# The spherical delta shell

## Premises and conventions

A spinless particle of mass $m$ moves in three dimensions according to the nonrelativistic Schrödinger equation $H\psi=E\psi$, with

$$
H=-\frac{\hbar^2}{2m}\nabla^2-g\,\delta(r-R),\qquad g>0,\quad R>0. \tag{1}
$$

The shell is fixed in space and has zero thickness. The symbol $\delta$ denotes the one-dimensional delta function, so the strength $g$ has the dimension of energy times length. The potential vanishes away from the shell, which fixes the zero of energy. By a *level* we mean an eigenvalue $E<0$ with a square-integrable eigenfunction. The energies $E=0$ and $E>0$ are treated separately.

We measure lengths in units of $R$ and define a dimensionless radius, an energy unit and a dimensionless coupling:

$$
s=\frac rR,\qquad \varepsilon=\frac{\hbar^2}{2mR^2},\qquad \lambda=\frac{2mgR}{\hbar^2}=\frac{g}{\varepsilon R}. \tag{2}
$$

A prime on a function denotes the derivative with respect to its argument.

## Radial equation and matching conditions

The Hamiltonian is invariant under rotations, so its eigenfunctions can be chosen with definite angular momentum $l=0,1,2,\dots$ and projection $\mu=-l,\dots,l$. We write

$$
\psi(\mathbf r)=\frac{u(s)}{r\sqrt R}\,Y_{l\mu}(\theta,\varphi),
$$

with spherical harmonics normalised to unity on the unit sphere. The norm of $\psi$ is then given by $\int|\psi|^2\,d^3r=\int_0^\infty|u|^2\,ds$. The radial part of the Laplacian acts on $u/r$ as $r^{-1}d^2u/dr^2$, and the angular part supplies the factor $-l(l+1)/r^2$. Using $\delta(r-R)=\delta(s-1)/R$ and dividing the Schrödinger equation by $\varepsilon$, we obtain

$$
-u''+\frac{l(l+1)}{s^2}\,u-\lambda\,\delta(s-1)\,u=\frac E\varepsilon\,u. \tag{3}
$$

The parameters $m$, $g$ and $R$ thus enter the spectrum of $E/\varepsilon$ through the single combination $\lambda$.

Near the origin the two independent solutions of (3) behave as $s^{l+1}$ and $s^{-l}$. For $l\ge1$ the second is not square-integrable there. For $l=0$ it gives $\psi\propto1/r$, whose Laplacian contains a point source at the origin that no term of (1) balances. We therefore require $u\propto s^{l+1}$ as $s\to0$.

At the shell $u$ must be continuous, since a step in $u$ would put a derivative of a delta function into $u''$, and (3) contains no other term of that kind. Now integrate (3) from $1-\sigma$ to $1+\sigma$ and let $\sigma\to0^+$. The centrifugal and energy terms have bounded integrands and drop out. What remains is

$$
u(1^+)=u(1^-),\qquad u'(1^+)-u'(1^-)=-\lambda\,u(1). \tag{4}
$$

The problem is thereby reduced to the free radial equation on either side of $s=1$, joined by the two conditions (4).

## The eigenvalue condition

For $E<0$ put

$$
E=-\frac{\hbar^2\kappa^2}{2m}=-\varepsilon x^2,\qquad x=\kappa R>0,\qquad \nu=l+\tfrac12 .
$$

Away from the shell substitute $u=\sqrt s\,f(z)$ with $z=xs$. Then

$$
u''=\sqrt s\left[x^2f''+\frac xs f'-\frac{f}{4s^2}\right],
$$

and, because $l(l+1)+\tfrac14=\nu^2$, equation (3) becomes the modified Bessel equation

$$
z^2f''+zf'-(z^2+\nu^2)f=0 .
$$

Its independent solutions are $I_\nu(z)$ and $K_\nu(z)$. Both are positive for $z>0$: the power series of $I_\nu$ has positive terms, and $K_\nu(z)=\int_0^\infty e^{-z\cosh t}\cosh\nu t\,dt$ has a positive integrand. We use their Wronskian,

$$
I_\nu(z)K_\nu'(z)-I_\nu'(z)K_\nu(z)=-\frac1z, \tag{5}
$$

and their limiting forms,

$$
I_\nu\sim\frac{(z/2)^\nu}{\Gamma(\nu+1)},\qquad K_\nu\sim\frac{\Gamma(\nu)}{2}\left(\frac2z\right)^{\nu}\qquad(z\to0), \tag{6}
$$

$$
I_\nu\sim\frac{e^z}{\sqrt{2\pi z}},\qquad K_\nu\sim\sqrt{\frac{\pi}{2z}}\,e^{-z}\qquad(z\to\infty). \tag{7}
$$

By (6), $\sqrt s\,I_\nu(xs)$ behaves as $s^{l+1}$ at the origin and $\sqrt s\,K_\nu(xs)$ as $s^{-l}$, so the interior solution is the first of these. By (7), square-integrability at infinity selects the second for the exterior. Continuity at $s=1$ fixes the ratio of the two amplitudes. Any bound radial function is therefore a multiple of

$$
w_{l,x}(s)=\begin{cases}\sqrt s\,I_\nu(xs)\,K_\nu(x), & s\le1,\\ \sqrt s\,I_\nu(x)\,K_\nu(xs), & s\ge1.\end{cases} \tag{8}
$$

This function is positive for all $s>0$, and its value on the shell is

$$
P_l(x)\equiv w_{l,x}(1)=I_\nu(x)K_\nu(x).
$$

In the jump of its slope, the terms that come from differentiating $\sqrt s$ are equal on the two sides and cancel. The rest is a Wronskian, which (5) evaluates:

$$
w_{l,x}'(1^+)-w_{l,x}'(1^-)=x\left[I_\nu(x)K_\nu'(x)-I_\nu'(x)K_\nu(x)\right]=-1. \tag{9}
$$

The second condition in (4) now reads $-1=-\lambda P_l(x)$. Hence $E=-\hbar^2\kappa^2/2m$ is a level of angular momentum $l$ if and only if

$$
\boxed{\;\lambda\,I_{l+1/2}(\kappa R)\,K_{l+1/2}(\kappa R)=1.\;} \tag{10}
$$

For half-integer order the Bessel functions are elementary. With $I_{1/2}=\sqrt{2/\pi x}\,\sinh x$ and $K_{1/2}=\sqrt{\pi/2x}\,e^{-x}$, and with $I_{3/2}=\sqrt{2/\pi x}\,(\cosh x-x^{-1}\sinh x)$ and $K_{3/2}=(1+x^{-1})K_{1/2}$, the first two products are

$$
P_0(x)=\frac{1-e^{-2x}}{2x},\qquad P_1(x)=\frac{x^2-1+(1+x)^2e^{-2x}}{2x^3}. \tag{11}
$$

## Counting the levels

To count the roots of (10) we need the range of $P_l$ and its monotonicity. The range follows from the limiting forms. In the product of the two expressions (6) the powers of the argument cancel, leaving $\Gamma(\nu)/2\Gamma(\nu+1)=1/2\nu$. In the product of the two expressions (7) the exponentials cancel. Thus

$$
\lim_{x\to0}P_l(x)=\frac1{2l+1},\qquad P_l(x)\sim\frac1{2x}\quad(x\to\infty). \tag{12}
$$

Monotonicity follows from the differential equation. For any $x>0$, whether or not it solves (10), the function (8) satisfies the free radial equation on both sides of the shell and has the slope jump (9). These two facts combine into

$$
-w''+\left[\frac{l(l+1)}{s^2}+x^2\right]w=\delta(s-1),\qquad w=w_{l,x}. \tag{13}
$$

Let $\tilde w$ be the corresponding function for a second pair of values $\tilde l,\tilde x$. Multiply (13) by $\tilde w$, multiply the equation for $\tilde w$ by $w$, subtract, and integrate over $s$ from zero to infinity. The second derivatives form the total derivative $(w\tilde w'-\tilde w w')'$. Its boundary terms vanish, because both functions go to zero with finite slope at the origin and decay exponentially at infinity. The delta functions give $\tilde w(1)-w(1)$. After a change of overall sign the result is

$$
P_l(x)-P_{\tilde l}(\tilde x)=\int_0^\infty\left[\frac{\tilde l(\tilde l+1)-l(l+1)}{s^2}+\tilde x^2-x^2\right]w\,\tilde w\,ds. \tag{14}
$$

The integral converges at the origin, where $w\tilde w/s^2$ behaves as $s^{l+\tilde l}$. Since $w\tilde w>0$, two conclusions follow. Taking $\tilde l=l$ and $\tilde x>x$ shows that $P_l(x)$ decreases strictly with $x$. Taking $\tilde x=x$ and $\tilde l>l$ shows that it decreases strictly with $l$.

By (12) and the first conclusion, the continuous function $P_l$ takes each value between $0$ and $1/(2l+1)$ once, and takes no other value. Equation (10) asks for the value $1/\lambda$. Therefore **each $l$ has at most one level, and that level is present if and only if**

$$
\boxed{\;\lambda>2l+1.\;} \tag{15}
$$

In terms of the original parameters, the strength must exceed

$$
g_l=(2l+1)\,\frac{\hbar^2}{2mR}. \tag{16}
$$

In particular a shell with $\lambda\le1$ has no level, although its potential is attractive. When (15) holds we denote the root by $x_l$ and the level by $E_l=-\varepsilon x_l^2$. Its radial function is a multiple of (8) and has no node at $s>0$.

The second conclusion orders the levels. If $l$ and $l+1$ are both bound, then $P_{l+1}(x_l)<P_l(x_l)=1/\lambda$. Since $P_{l+1}$ decreases with its argument, it reaches $1/\lambda$ at a smaller argument, so $x_{l+1}<x_l$. Furthermore, (11) gives $P_0(x)<1/2x$, whence $x_0<\lambda/2$. With $\varepsilon\lambda^2/4=mg^2/2\hbar^2$ we arrive at

$$
-\frac{mg^2}{2\hbar^2}<E_0<E_1<\dots<E_L<0, \tag{17}
$$

where $L$ is the largest integer with $2L+1<\lambda$. Levels of different $l$ do not coincide, so the degeneracy of $E_l$ is the number $2l+1$ of values of $\mu$. For $\lambda>1$ the total number of states of negative energy is

$$
\sum_{l=0}^{L}(2l+1)=(L+1)^2. \tag{18}
$$

The s level can be given in closed form. By (11) its equation is $2x=\lambda(1-e^{-2x})$, which the substitution $t=2x-\lambda$ turns into $te^t=-\lambda e^{-\lambda}$. For $\lambda>1$ this has two real solutions. One is $t=-\lambda<-1$, corresponding to $x=0$, and was introduced by multiplying through by $x$. The other has $t>-1$ and defines the principal branch $W_0$ of the Lambert function. Thus

$$
x_0=\tfrac12\left[\lambda+W_0\!\left(-\lambda e^{-\lambda}\right)\right]. \tag{19}
$$

## Normalisation and dependence on the strength

Identity (14) also supplies the normalisation integral. Set $\tilde l=l$, divide by $\tilde x-x$, and let $\tilde x\to x$. The limit may be taken under the integral sign, because for $\tilde x$ near $x>0$ the integrands share an exponentially decaying bound. This gives

$$
N_l(x)\equiv\int_0^\infty w_{l,x}^2\,ds=-\frac{P_l'(x)}{2x}. \tag{20}
$$

The normalised radial function is $u_l=w_{l,x_l}/\sqrt{N_l(x_l)}$, and the probability of finding the particle inside the shell is

$$
p_l=\frac{K_\nu(x_l)^2}{N_l(x_l)}\int_0^1 s\,I_\nu(x_ls)^2\,ds. \tag{21}
$$

Differentiating $P_l(x_l)=1/\lambda$ with respect to $\lambda$ gives $P_l'\,dx_l/d\lambda=-1/\lambda^2=-P_l^2$. With (20) this becomes $d(x_l^2)/d\lambda=P_l^2/N_l=u_l(1)^2$. Restoring units at fixed $m$ and $R$,

$$
\frac{dE_l}{dg}=-\frac{u_l(1)^2}{R}<0. \tag{22}
$$

Each level therefore falls as the shell is strengthened, at a rate equal to the radial probability density on the shell.

## Threshold and strong coupling

### Zero energy

At $E=0$ the free radial equation is solved by the powers $s^{l+1}$ and $s^{-l}$. The continuous solution that is regular at the origin and does not grow at infinity is

$$
u=s^{l+1}\quad(s\le1),\qquad u=s^{-l}\quad(s\ge1).
$$

Its slope jumps by $-l-(l+1)$ at the shell, so it satisfies (4) when $\lambda=2l+1$ and for no other coupling. For $l=0$ it is constant outside the shell and cannot be normalised. For $l\ge1$,

$$
\int_0^\infty u^2\,ds=\frac1{2l+3}+\frac1{2l-1}
$$

is finite. At the boundary of (15) there is thus a square-integrable eigenfunction of zero energy for $l\ge1$, and none for $l=0$. The strict inequality in (15) refers to levels as defined above, with $E<0$.

### Weak binding

The two cases also differ in how the level leaves zero energy. For $l=0$, expanding (11) gives $P_0=1-x+O(x^2)$. Equation (10) then yields $x_0=\lambda-1+O\big((\lambda-1)^2\big)$, so that

$$
E_0\sim-\varepsilon\,(\lambda-1)^2\qquad(\lambda\to1^+). \tag{23}
$$

For $l\ge1$ the small-argument series multiply the leading forms (6) of $I_\nu(x)$ and $K_\nu(x)$ by $1+x^2/4(\nu+1)+O(x^4)$ and $1-x^2/4(\nu-1)+O(x^3)$, respectively. The coefficient of $x^2$ in the product of these factors is $-1/[2(\nu^2-1)]$, and $4(\nu^2-1)=(2l-1)(2l+3)$. Hence

$$
P_l(x)=\frac1{2l+1}\left[1-\frac{2x^2}{(2l-1)(2l+3)}+O(x^3)\right].
$$

Setting this equal to $1/\lambda$ and solving for $x^2$ gives, as $\lambda$ approaches $2l+1$ from above,

$$
E_l\sim-\varepsilon\,\frac{(2l-1)(2l+3)}{2}\left(1-\frac{2l+1}{\lambda}\right),\qquad l\ge1. \tag{24}
$$

The binding energy grows quadratically with the excess coupling for $l=0$ and linearly for $l\ge1$.

### Strong binding

For $\lambda\to\infty$ at fixed $l$, the required value $1/\lambda$ of $P_l$ tends to zero, so $x_l\to\infty$. Write $\Lambda=l(l+1)$. The large-argument series multiply the leading forms (7) by

$$
1\mp\frac{\Lambda}{2x}+\frac{\Lambda(\Lambda-2)}{8x^2}\mp\dots,
$$

with the upper signs for $I_\nu$ and the lower signs for $K_\nu$. Odd powers cancel in the product, and the coefficient of $x^{-2}$ is $\Lambda(\Lambda-2)/4-\Lambda^2/4=-\Lambda/2$. Equation (10) becomes

$$
x=\frac\lambda2\left[1-\frac{\Lambda}{2x^2}+O(x^{-4})\right].
$$

Squaring, and inserting $x^2=\lambda^2/4+O(1)$ in the correction term, gives $x_l^2=\lambda^2/4-\Lambda+O(\lambda^{-2})$. Therefore

$$
E_l=-\frac{mg^2}{2\hbar^2}+\frac{\hbar^2\,l(l+1)}{2mR^2}+O\!\left(\frac{\varepsilon}{\lambda^2}\right). \tag{25}
$$

The first term is the lower bound in (17) and is independent of $R$ and $l$. The second is the centrifugal energy evaluated at the radius of the shell.

## Positive energies and the scattering length

For $E=\hbar^2k^2/2m>0$ put $q=kR$. The free radial solutions are $s\,j_l(qs)$ and $s\,y_l(qs)$, where the spherical Bessel functions follow the convention $j_0(z)=\sin z/z$, $y_0(z)=-\cos z/z$. Their Wronskian is $j_ly_l'-j_l'y_l=1/z^2$.

A nonzero combination of these two solutions oscillates with an amplitude that does not decay at infinity, so a square-integrable solution would have to vanish outside the shell. Conditions (4) would then give $u(1^-)=u'(1^-)=0$, and it would vanish inside as well. There is consequently no eigenvalue at positive energy.

We define the phase shift $\eta_l$, modulo $\pi$, by writing the regular solution as

$$
u=\begin{cases}B\,s\,j_l(qs), & s\le1,\\ s\left[\cos\eta_l\;j_l(qs)-\sin\eta_l\;y_l(qs)\right], & s\ge1,\end{cases}
$$

so that $u\propto\sin(kr-l\pi/2+\eta_l)$ at large $r$. With all Bessel functions evaluated at $q$, conditions (4) read

$$
Bj_l=j_l\cos\eta_l-y_l\sin\eta_l,
$$

$$
q\left[j_l'\cos\eta_l-y_l'\sin\eta_l-Bj_l'\right]=-\lambda Bj_l .
$$

Multiply the second equation by $j_l$ and eliminate $Bj_l$ with the first. On the left the cosine terms cancel, and the Wronskian reduces the remainder to $-\sin\eta_l/q$. Thus $\sin\eta_l=\lambda q\,j_l\,(j_l\cos\eta_l-y_l\sin\eta_l)$, or

$$
\tan\eta_l=\frac{\lambda q\,j_l(q)^2}{1+\lambda q\,j_l(q)\,y_l(q)}. \tag{26}
$$

As $q\to0$, $j_l\sim q^l/(2l+1)!!$ and $y_l\sim-(2l-1)!!/q^{l+1}$, with $(-1)!!=1$. The denominator of (26) therefore tends to $1-\lambda/(2l+1)$, which changes sign at the coupling where the level of angular momentum $l$ appears.

For $l=0$, equation (26) is $\tan\eta_0=\lambda\sin^2q/(q-\lambda\sin q\cos q)$, and so

$$
kR\cot\eta_0=\frac{q^2}{\lambda\sin^2q}-q\cot q. \tag{27}
$$

The scattering length $a$ and the effective range $r_e$ are defined by the expansion

$$
k\cot\eta_0=-\frac1a+\frac12r_ek^2+O(k^4).
$$

Inserting $q^2/\sin^2q=1+q^2/3+O(q^4)$ and $q\cot q=1-q^2/3+O(q^4)$ in (27) gives

$$
kR\cot\eta_0=\left(\frac1\lambda-1\right)+\frac13\left(\frac1\lambda+1\right)q^2+O(q^4).
$$

Comparison of coefficients yields, for $\lambda\ne1$,

$$
\boxed{\;a=R\,\frac{\lambda}{\lambda-1},\;}\qquad r_e=\frac{2R}{3}\left(1+\frac1\lambda\right). \tag{28}
$$

The same length appears directly in the zero-energy s wave. The interior solution $u=s$ reaches the shell with unit value and unit slope, and by (4) it leaves with slope $1-\lambda$. Outside, $u=\lambda+(1-\lambda)s$, a straight line whose zero lies at $r=a$.

Equation (28) shows that $a$ is negative for $0<\lambda<1$, where there is no level, and diverges at $\lambda=1$. For $\lambda>1$ it exceeds $R$, and it decreases to $R$ as $\lambda\to\infty$. Just above threshold both $R/a$ and $x_0$ equal $\lambda-1$ to first order, so (23) can be written as $E_0\sim-\hbar^2/2ma^2$.

Finally, the s level is a pole of the continued scattering amplitude $f_0=1/(k\cot\eta_0-ik)$. At $k=i\kappa$, that is $q=ix$, equation (27) turns the vanishing of the denominator into

$$
\frac{x^2}{\lambda\sinh^2x}-x\coth x=-x.
$$

Since $\coth x-1=e^{-x}/\sinh x$, this is $\lambda e^{-x}\sinh x/x=1$, which by (11) is the eigenvalue condition (10) for $l=0$.

## Numerical illustration: a shell model of the C$_{20}$ cage

Represent the cage by a fixed delta shell acting on one electron, with $m=m_e$ and spin left out. We take an assumed radius $R$ = 2 Å and an assumed strength $g$ = 10 eV Å. The results below belong to this model and are not measured properties of the molecule.

The definitions (2) give the energy unit $\varepsilon$ = 0.952 eV and the coupling $\lambda$ = 5.25. Since $5<\lambda<7$, condition (15) admits $l=0$, $1$ and $2$ and excludes every $l\ge3$. By (18) the model has nine orbital states of negative energy.

The table lists the threshold strengths from (16), the roots of (10), the levels $E_l=-\varepsilon x_l^2$ and the interior probabilities from (21).

| $l$ | Degeneracy | $g_l$ (eV Å) | $x_l=\kappa R$ | $E_l$ (eV) | $p_l$ |
|---|---|---|---|---|---|
| 0 | 1 | 1.90 | 2.61 | −6.49 | 0.488 |
| 1 | 3 | 5.71 | 2.12 | −4.30 | 0.432 |
| 2 | 5 | 9.52 | 0.751 | −0.537 | 0.335 |

The levels rise with $l$ and all lie above $-mg^2/2\hbar^2$ = −6.56 eV, as (17) requires. At the assumed radius, an f level would need a strength greater than 13.3 eV Å. At the assumed strength, the d level would reach zero energy if the radius were reduced to $5\hbar^2/2mg$ = 1.90 Å.

The plot below shows the levels with $l=0$ to $3$, obtained from (10), as functions of the strength $g$ at fixed $m=m_e$ and $R$ = 2 Å; below its threshold $g_l$ a level does not exist, and its curve is drawn along zero. The s level leaves zero energy quadratically and approaches the bound $-mg^2/2\hbar^2$ from above, while the others leave it linearly, and no two levels cross. The vertical line marks the assumed strength $g$ = 10 eV Å, at which the d level is only just bound and the f level has not yet appeared.

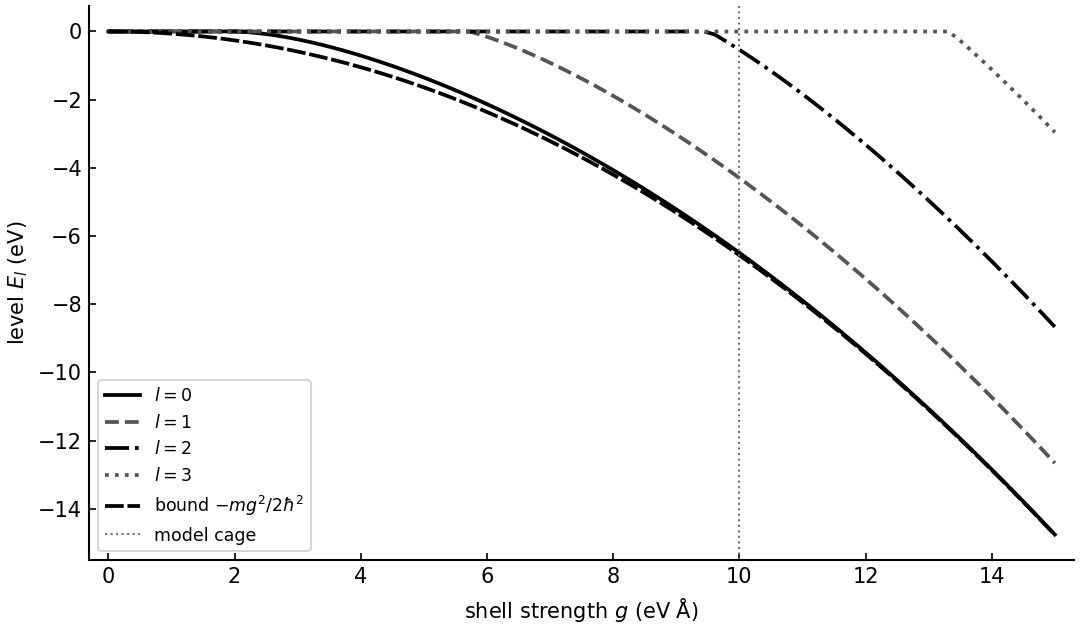

From (28), the s-wave scattering length of the model cage is $a$ = 2.47 Å and its effective range is $r_e$ = 1.59 Å. The scattering length is positive and larger than the radius, as it must be for a shell that binds an s level.